A transmission-line model describes a metal contact on six conducting layers, back-gated, with conductance halving from each layer to the next away from the gate. Current must climb through interlayer resistivity $\rho_i$, then cross the metal interface, $\rho_c$. Contact and gap are long; the sheet resistance is fixed.

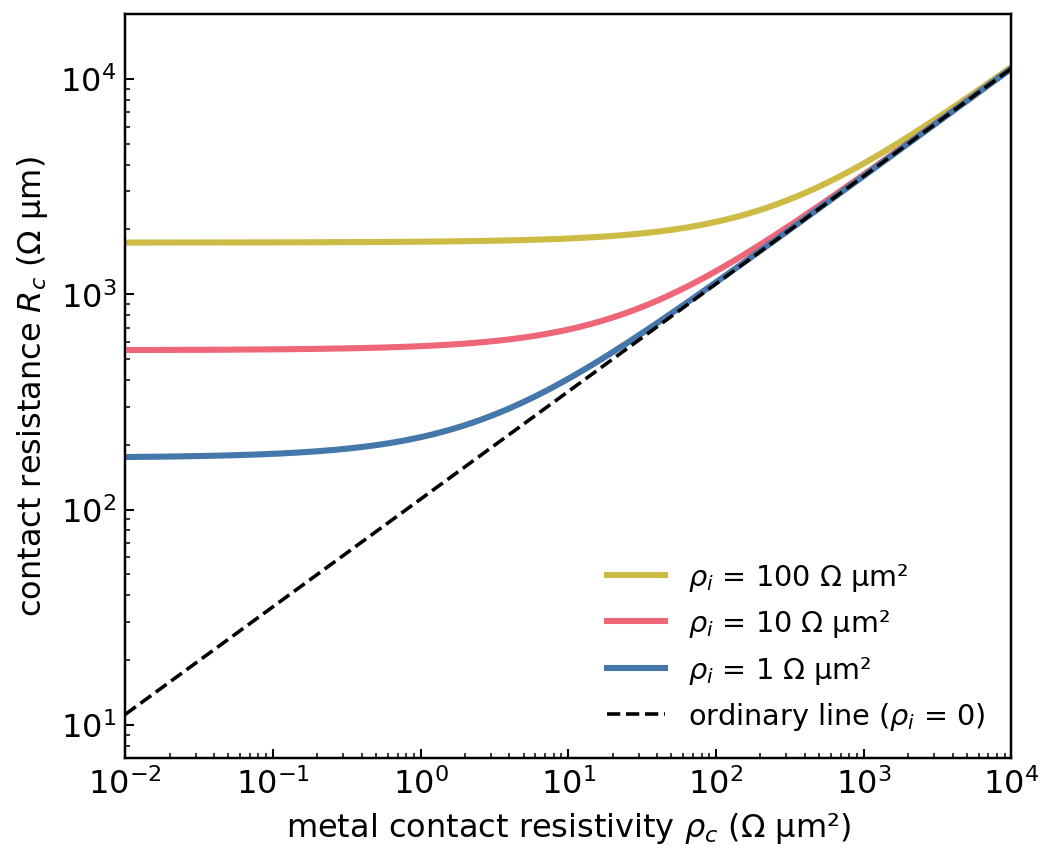

**Examiner:** What do the flat parts on the left tell you?

**Student:** The metal interface hardly matters there. The climb between layers sets $R_c$, so making $\rho_i$ ten times smaller makes $R_c$ ten times smaller.

**Examiner:** Go from the yellow plateau to the blue one. How far did $\rho_i$ fall, and how far did $R_c$?

**Student:** Two decades in $\rho_i$, but only one in $R_c$. So $R_c\propto\sqrt{\rho_i}$. With a lower $\rho_i$, the current climbs within a shorter strip, which takes back part of the gain.

**Examiner:** And away from the plateaus?

**Student:** Multiply both resistivities by ten, and $R_c$ grows by $\sqrt{10}$. Each solid curve is the one below it, moved one decade right and half a decade up, parallel to the dashed line.

**Examiner:** Then predict a curve that isn't drawn: $\rho_i=0.1$, at $\rho_c=1\ \Omega\,\mu\mathrm{m}^2$.

**Student:** I read blue at $\rho_c=10\ \Omega\,\mu\mathrm{m}^2$ and divide by $\sqrt{10}$. About $130\ \Omega\,\mu\mathrm{m}$.